# The time-dependent virial theorem in a two-level Rydberg packet

## 1. The equation of motion of an expectation value

Take $N$ nonrelativistic electrons of mass $m$, without spin-dependent forces, and with the Hamiltonian

$$H=T+V,\qquad T=\sum_i\frac{\mathbf p_i^2}{2m},\qquad V=V(\mathbf r_1,\dots,\mathbf r_N,t).$$

We assume that all expectation values below exist and that integrations by parts leave no surface terms. The evolution operator obeys $i\hbar\,\partial_tU=HU$ with $U(0)=1$. An observable $A$ has the Heisenberg form $A_H=U^\dagger AU$, and $\langle A\rangle=\langle\psi(0)|A_H|\psi(0)\rangle$.

> **Predict.** Differentiate $U^\dagger AU$ before reading on. What do the two factors $U^\dagger$ and $U$ contribute together?

They contribute $(i/\hbar)U^\dagger(HA-AH)U$. The result is the **time-dependent hypervirial theorem**,

$$\frac{d\langle A\rangle}{dt}=\frac{i}{\hbar}\langle[H,A]\rangle+\Big\langle\frac{\partial A}{\partial t}\Big\rangle. \tag{1}$$

If $H$ does not depend on time and has bound eigenstates $|j\rangle$ with energies $E_j$, letting $H$ act to the left and to the right gives

$$\frac{i}{\hbar}\langle j|[H,A]|k\rangle=i\omega_{jk}A_{jk},\qquad \omega_{jk}=\frac{E_j-E_k}{\hbar}. \tag{2}$$

The diagonal elements vanish. The off-diagonal elements carry the time dependence of a superposition.

## 2. The virial theorem

Define the two observables

$$G=\frac12\sum_i(\mathbf r_i\cdot\mathbf p_i+\mathbf p_i\cdot\mathbf r_i),\qquad S=\sum_i r_i^2 .$$

The canonical commutators give $[G,\mathbf r_i]=-i\hbar\,\mathbf r_i$ and $[G,\mathbf p_i]=i\hbar\,\mathbf p_i$.

> **Predict.** The kinetic energy is quadratic in the momenta. What is $[G,T]$? What is $[G,V]$?

Each momentum factor contributes $i\hbar$, so $[G,T]=2i\hbar T$. On a function of the positions the commutator acts as a derivative, so $[G,V]=-i\hbar\sum_i\mathbf r_i\cdot\nabla_iV$. Furthermore, $S$ commutes with $V$, and its commutator with $T$ gives $(i/\hbar)[H,S]=2G/m$. Apply (1) first to $S$ and then to $G$:

$$\langle G\rangle=\frac m2\frac{d\langle S\rangle}{dt},$$

$$\frac{d\langle G\rangle}{dt}=2\langle T\rangle-\Big\langle\sum_i\mathbf r_i\cdot\nabla_iV\Big\rangle=\frac m2\frac{d^2\langle S\rangle}{dt^2}. \tag{3}$$

This is the **time-dependent virial theorem**. It holds for time-dependent $V$ as well, because neither $G$ nor $S$ depends explicitly on time.

## 3. Coulomb forces and a dipole field

Fix a nucleus at the origin. Let $V_C$ contain the electron–nucleus attraction and the electron–electron repulsion. Add a uniform electric field $\boldsymbol{\mathcal E}(t)$ in the length gauge, with $e>0$ the elementary charge:

$$V=V_C-\mathbf d\cdot\boldsymbol{\mathcal E}(t),\qquad \mathbf d=-e\sum_i\mathbf r_i .$$

> **Predict.** With which signs do the two parts of $V$ enter (3)?

By Euler's theorem, $\sum_i\mathbf r_i\cdot\nabla_i$ multiplies a homogeneous function by its degree. The Coulomb energy has degree $-1$ and the field term has degree $+1$. Therefore

$$\frac{d\langle G\rangle}{dt}=2\langle T\rangle+\langle V_C\rangle+\langle\mathbf d\rangle\cdot\boldsymbol{\mathcal E}(t). \tag{4}$$

Averaging over a time $\tau$ gives

$$\frac1\tau\int_0^\tau\Big(2\langle T\rangle+\langle V_C\rangle+\langle\mathbf d\rangle\cdot\boldsymbol{\mathcal E}\Big)dt=\frac{\langle G\rangle_\tau-\langle G\rangle_0}{\tau}. \tag{5}$$

> **Predict.** What premise makes this average tend to zero?

It suffices that $\langle G\rangle$ stay bounded. The Cauchy–Schwarz inequality gives $|\langle G\rangle|\le\sqrt{2m\langle S\rangle\langle T\rangle}$. The long-time average therefore vanishes for **bounded motion**, meaning that $\langle S\rangle$ and $\langle T\rangle$ stay below fixed limits. For a free electron, by contrast, (3) makes $\langle G\rangle$ grow at the constant rate $2\langle T\rangle$, and the average keeps that positive value.

## 4. The smallest model

Take hydrogen with a fixed nucleus and no field. Sections 4 to 6 use atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$, so that lengths are in Bohr radii $a_0$ and energies in hartrees $E_h$. Then $S=r^2$ and $V_C=-1/r$. Write $W=2T+V_C$ for the operator on the right of (4).

> **Predict.** How many eigenstates are needed to make $\langle G\rangle$ move? May their angular momenta differ?

One eigenstate gives constant expectation values, so at least two different energies are needed. The operators $G$, $r^2$ and $W$ commute with rotations, so their cross terms vanish between different spherical harmonics. We therefore take two states with the same harmonic $Y$.

Choose $l=n-1$ and the principal quantum numbers $n$ and $n+1$, and call the states $a$ and $b$. With wave functions $u(r)Y/r$, the radial equation is

$$-\frac12u''+\Big[\frac{n(n-1)}{2r^2}-\frac1r\Big]u=Eu .$$

Substitution confirms the normalised solutions

$$u_a=N_a\,r^ne^{-r/n},\qquad u_b=N_b\,r^n\Big[1-\frac{r}{n(n+1)}\Big]e^{-r/(n+1)},$$

$$N_a^2=\frac{(2/n)^{2n+1}}{(2n)!},\qquad N_b^2=\frac{2n^2}{n+1}\,\frac{[2/(n+1)]^{2n+1}}{(2n)!},$$

with $E_a=-1/(2n^2)$ and $E_b=-1/[2(n+1)^2]$. Their mean is $\bar E=(E_a+E_b)/2$, and their Bohr frequency is

$$\omega=E_b-E_a=\frac{2n+1}{2n^2(n+1)^2}.$$

The packet

$$u(r,t)=\frac{u_ae^{-iE_at}+u_be^{-iE_bt}}{\sqrt2}$$

solves the time-dependent Schrödinger equation, because each term does. Its angular distribution stays fixed while its radial distribution moves. For a time-independent Hermitian $A$,

$$\langle A\rangle=\frac{A_{aa}+A_{bb}}2+\mathrm{Re}\big(A_{ab}\,e^{-i\omega t}\big). \tag{6}$$

## 5. Three separate calculations

We now find $\langle r^2\rangle$, $\langle W\rangle$ and $\langle G\rangle$ without using the virial theorem. All radial integrals follow from $\int_0^\infty r^ke^{-\beta r}dr=k!/\beta^{k+1}$. Define

$$D_s=\frac{(2n+s)!}{(2n)!},\qquad \gamma=\frac{2n+1}{n(n+1)},$$

$$C=\frac{N_aN_b\,(2n)!}{\gamma^{2n+1}}=n\sqrt{\frac2{n+1}}\left[\frac{2\sqrt{n(n+1)}}{2n+1}\right]^{2n+1}.$$

For integers $s\ge-1$ the diagonal moments are

$$(r^s)_{aa}=D_s\Big(\frac n2\Big)^s,\qquad (r^s)_{bb}=D_s\Big(\frac{n+1}2\Big)^s\,\frac{2n+(s+1)(s+2)}{2n+2}.$$

In the cross integral, the two terms of $u_b$ combine into the factor $1-(2n+s+1)/(2n+1)$, so

$$(r^s)_{ab}=-\frac{s}{2n+1}\,\frac{C\,D_s}{\gamma^s}. \tag{7}$$

Setting $s=0$ confirms that the states are orthogonal.

### The size

> **Predict.** The function $u_b$ is positive inside its node and negative outside, while $u_a$ is positive throughout. Does the packet start at its smallest or its largest size?

At $t=0$ the two functions add inside the node and subtract outside, which suggests the smallest size. Equation (7) with $s=2$ confirms it: $(r^2)_{ab}=-Q$ is negative, and

$$\langle r^2\rangle=S_0-Q\cos\omega t,\qquad Q=\frac{4Cn^2(n+1)^3}{(2n+1)^2}. \tag{8}$$

The mean of the two diagonal moments is $S_0=(n+1)(n+2)(2n+1)(2n+3)/4$.

### The energies

Setting $s=-1$ gives $(1/r)_{aa}=-2E_a$, $(1/r)_{bb}=-2E_b$ and

$$(1/r)_{ab}=w,\qquad w=\frac{C}{2n^2(n+1)}.$$

> **Predict.** The total energy is constant. Does it follow that $2\langle T\rangle+\langle V_C\rangle$ is constant?

It does not. Since $T=H+1/r$ and $H_{ab}=0$, we have $T_{ab}=w$, and (6) gives

$$\langle T\rangle=-\bar E+w\cos\omega t,\qquad \langle V_C\rangle=2\bar E-w\cos\omega t .$$

The oscillations cancel in the energy. In $W$ the kinetic term counts twice, so the constants cancel and an oscillation remains:

$$\langle W\rangle=w\cos\omega t. \tag{9}$$

### The observable $G$

On the full wave function $G$ acts as $-i(r\partial_r+3/2)$, and on $u$ it therefore acts as $-i(r\,d/dr+1/2)$. Its diagonal elements vanish, because for real $u$ the integrand $u(ru'+u/2)$ is the derivative of $ru^2/2$. For the cross term use $ru_a'=(n-r/n)u_a$ and orthogonality, which give $G_{ba}=i\,r_{ab}/n$. Equation (7) with $s=1$ then yields $G_{ab}=G_{ba}^*=ig$, and

$$\langle G\rangle=g\sin\omega t,\qquad g=\frac{C(n+1)}{2n+1}. \tag{10}$$

## 6. Comparison with the general theorem

> **Predict.** What relation among $g$, $w$ and $Q$ does (3) demand?

Differentiating (10) once and (8) twice shows that it demands $\omega g=w=\omega^2Q/2$. Insert the closed forms:

$$\omega g=\frac{2n+1}{2n^2(n+1)^2}\,\frac{C(n+1)}{2n+1}=\frac{C}{2n^2(n+1)}=w,$$

$$\frac{\omega^2Q}{2}=\frac{(2n+1)^2}{8n^4(n+1)^4}\,\frac{4Cn^2(n+1)^3}{(2n+1)^2}=\frac{C}{2n^2(n+1)}=w .$$

The three members of (3) agree at every time and for every $n$. In the basis $(a,b)$ the same result is a matrix identity:

$$H=\begin{pmatrix}E_a&0\\0&E_b\end{pmatrix},\quad G=\begin{pmatrix}0&ig\\-ig&0\end{pmatrix},\quad i[H,G]=\begin{pmatrix}0&w\\w&0\end{pmatrix}=W .$$

The zeros on the diagonal of $W$ are the stationary virial theorem for each level. The off-diagonal entries are equation (2) for $A=G$.

> **Predict.** Why does a commutator of operators on the full Hilbert space survive the restriction to two states?

The projector $P$ onto two eigenstates commutes with $H$. Hence $P[H,A]P=[PHP,PAP]$, whether or not $A$ leads out of the subspace.

The argument extends to a packet of any finite number of bound levels. Applying (2) twice gives $W_{jk}=-\tfrac12\omega_{jk}^2(r^2)_{jk}$. Each pair of levels thus contributes to $\langle W\rangle$ at its own Bohr frequency, and terms of zero frequency are absent.

## 7. Numbers for a Rydberg packet

Take $n$ = 50, so that the upper level has principal quantum number 51 and both have $l$ = 49. Then $C$ = 9.853, the mean energy is −5.337 meV, and the period $2\pi/\omega$ is 19.57 ps. Restoring units, the three amplitudes are:

| Quantity | Amplitude | Value (meV) |
|---|---|---|
| $d\langle G\rangle/dt$ | $\omega g\,E_h$ | 1.0514 |
| $2\langle T\rangle+\langle V_C\rangle$ | $w\,E_h$ | 1.0514 |
| $(m/2)\,d^2\langle r^2\rangle/dt^2$ | $\omega^2Q\,E_h/2$ | 1.0514 |

Equations (8) to (10) give one cycle of the motion:

| $\omega t$ | $\sqrt{\langle r^2\rangle}$ (nm) | $\langle G\rangle/\hbar$ | $\langle T\rangle$ (meV) | $\langle V_C\rangle$ (meV) | $\langle W\rangle$ (meV) |
|---|---|---|---|---|---|
| $0$ | 125.4 | 0 | 6.388 | -11.725 | 1.051 |
| $\pi/2$ | 139.0 | 4.98 | 5.337 | -10.673 | 0 |
| $\pi$ | 151.3 | 0 | 4.285 | -9.622 | -1.051 |
| $3\pi/2$ | 139.0 | −4.98 | 5.337 | -10.673 | 0 |

At the smallest size $\langle W\rangle$ is positive and $\langle r^2\rangle$ accelerates upward. At the largest size both signs are reversed.

The curves of $2\langle T\rangle$ and $-\langle V_C\rangle$ against time cross only twice in a period, at $\omega t=\pi/2$ and $3\pi/2$. Drawn over one period for $n$ = 50, both oscillate about 10.673 meV, but the kinetic curve swings twice as far. Their difference is $\langle W\rangle$, which by (3) equals $(m/2)\,d^2\langle r^2\rangle/dt^2$ at every instant.

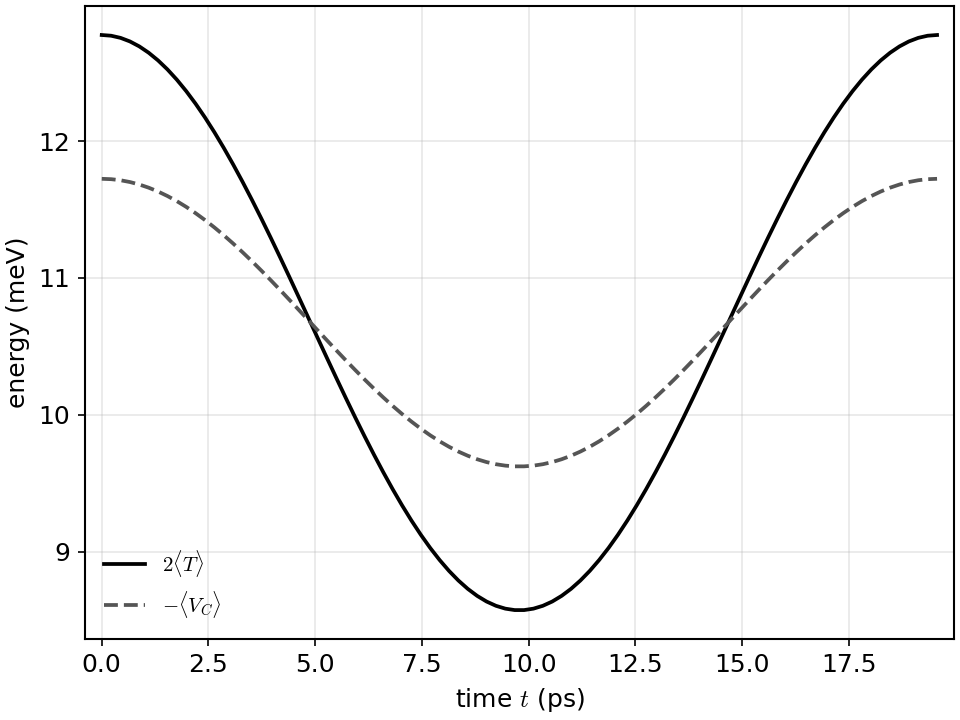

> **Predict.** In the second row, $2\langle T\rangle=-\langle V_C\rangle$. Is the packet stationary at that instant?

No. There $\langle G\rangle$ is at its maximum, so $\langle r^2\rangle$ is growing at its fastest rate. The balance of the energies fixes the second derivative of $\langle r^2\rangle$ at zero and leaves the first derivative free.

> **Predict.** How fast does the time average of $\langle W\rangle$ approach zero?

By (5) and (10) the average is $\hbar g\sin(\omega\tau)/\tau$, with $\omega$ now in SI units. It vanishes after each half period, and its envelope falls as $1/\tau$. For $\tau$ = 1 ns its magnitude is at most 0.00327 meV, which is 0.311 percent of the amplitude of $\langle W\rangle$.

## 8. The field term

The field term of (4) can also be checked in closed form, here in SI units. Apply a pulse in the impulsive limit, $\boldsymbol{\mathcal E}(t)=\mathbf F\,\delta(t-t_0)$. The evolution operator across it is $K=\exp(i\,\mathbf d\cdot\mathbf F/\hbar)$, which leaves $\mathbf r$ unchanged and shifts the momentum: $K^\dagger\mathbf pK=\mathbf p-e\mathbf F$.

> **Predict.** By how much does $\langle G\rangle$ jump?

Substituting the shifted momentum gives $K^\dagger GK=G+\mathbf d\cdot\mathbf F$, so the jump is $\langle\mathbf d\rangle\cdot\mathbf F$ in any state. Integrating (4) across the pulse gives the same value, since the finite term $\langle W\rangle$ contributes nothing over a vanishing interval.

> **Predict.** Our packet has the definite parity $(-1)^l$. Does the pulse change $\langle G\rangle$, its slope, or neither?

Definite parity makes $\langle\mathbf d\rangle$ and $\langle\mathbf p\rangle$ vanish before the pulse, so $\langle G\rangle$ is continuous. The momentum shift raises $\langle T\rangle$ by $e^2F^2/(2m)$ and leaves $\langle V_C\rangle$ unchanged. By (4), the slope of $\langle G\rangle$ therefore jumps by $e^2F^2/m$.

At $\omega t_0=\pi$ the slope before the pulse is $-wE_h$. A pulse with $F=\sqrt{m\,wE_h}/e$, which is 7.73 × 10⁻⁸ V s/m for our packet, cancels it. Immediately after that pulse $2\langle T\rangle+\langle V_C\rangle=0$, and the first and second derivatives of $\langle r^2\rangle$ both vanish.